A ferroelectric memory cell is read by letting its film push charge onto a wire, the bit line, which starts at 0 V. The film consists of many small domains. Each one flips, and releases its share of the charge, once the voltage across the film exceeds that domain's threshold. The other side of the film, the plate, is driven to 2.5 V, so the film feels $2.5\ \mathrm{V}-V_B$, where $V_B$ is the bit-line voltage.

The figure shows a model with rough values for a hafnium-zirconium oxide film. It counts only the charge from flipping and gives every permitted flip time to happen. Black shows the charge the film can release with the line at $V_B$; each coloured line shows the charge needed to bring a bit line of that capacitance to $V_B$. The read ends where the two meet.

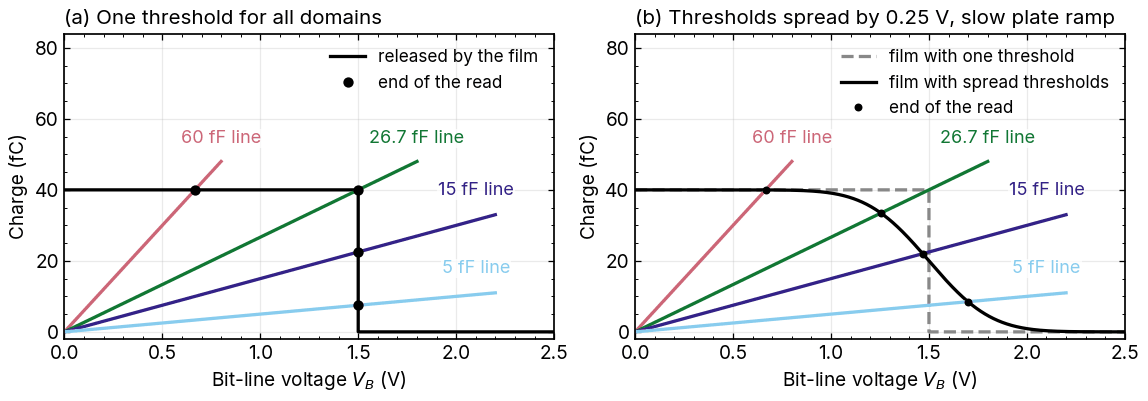

**Exercise**

1. In panel (a), find the threshold voltage shared by all domains. What fraction of them flips on the 5 fF line?
2. A new film releases twice the charge at the same threshold. Redraw the black path in panel (a). Which dots move, and to what voltage?
3. In panel (b), the thresholds are spread evenly to both sides of the old value. Find the line capacitance for which both films give the same final voltage while part of each film stays unflipped. Which drawn line ends visibly higher with the spread film, and why?

**Solution**

**1.** The black path drops at $V_B=1.5$ V. There the film feels $2.5-1.5=1.0$ V, which is the threshold. The 5 fF line has then taken up $5\ \mathrm{fF}\times1.5\ \mathrm{V}=7.5$ fC. The plateau, with all domains flipped, lies at 40 fC, so the fraction is $7.5/40\approx0.19$, about a fifth.

**2.** The plateau rises to 80 fC, but the drop stays at 1.5 V, since the threshold is unchanged. Only the 60 fF dot moves: its line, extended upwards, meets the new plateau at $80/60\approx1.33$ V. The other three dots sit on the vertical drop and stay there. Those lines stop the flipping by their own voltage, so extra charge is left unused.

**3.** The solid and dashed black curves cross on the drop, at 1.5 V and 20 fC. This is half the charge, because half of the thresholds lie below 1.0 V. A bit line through this crossing has

$$C=\frac{20\ \mathrm{fC}}{1.5\ \mathrm{V}}\approx13\ \mathrm{fF}.$$

Only the 5 fF line is less steep than this. It meets the solid curve to the right of the drop, near 1.7 V, where the film feels just 0.8 V. That is enough, because this line needs only about a fifth of the domains, and the spread film can supply them from those that flip most easily. A wider spread of thresholds can therefore raise the signal, provided that the line needs fewer than half of the domains.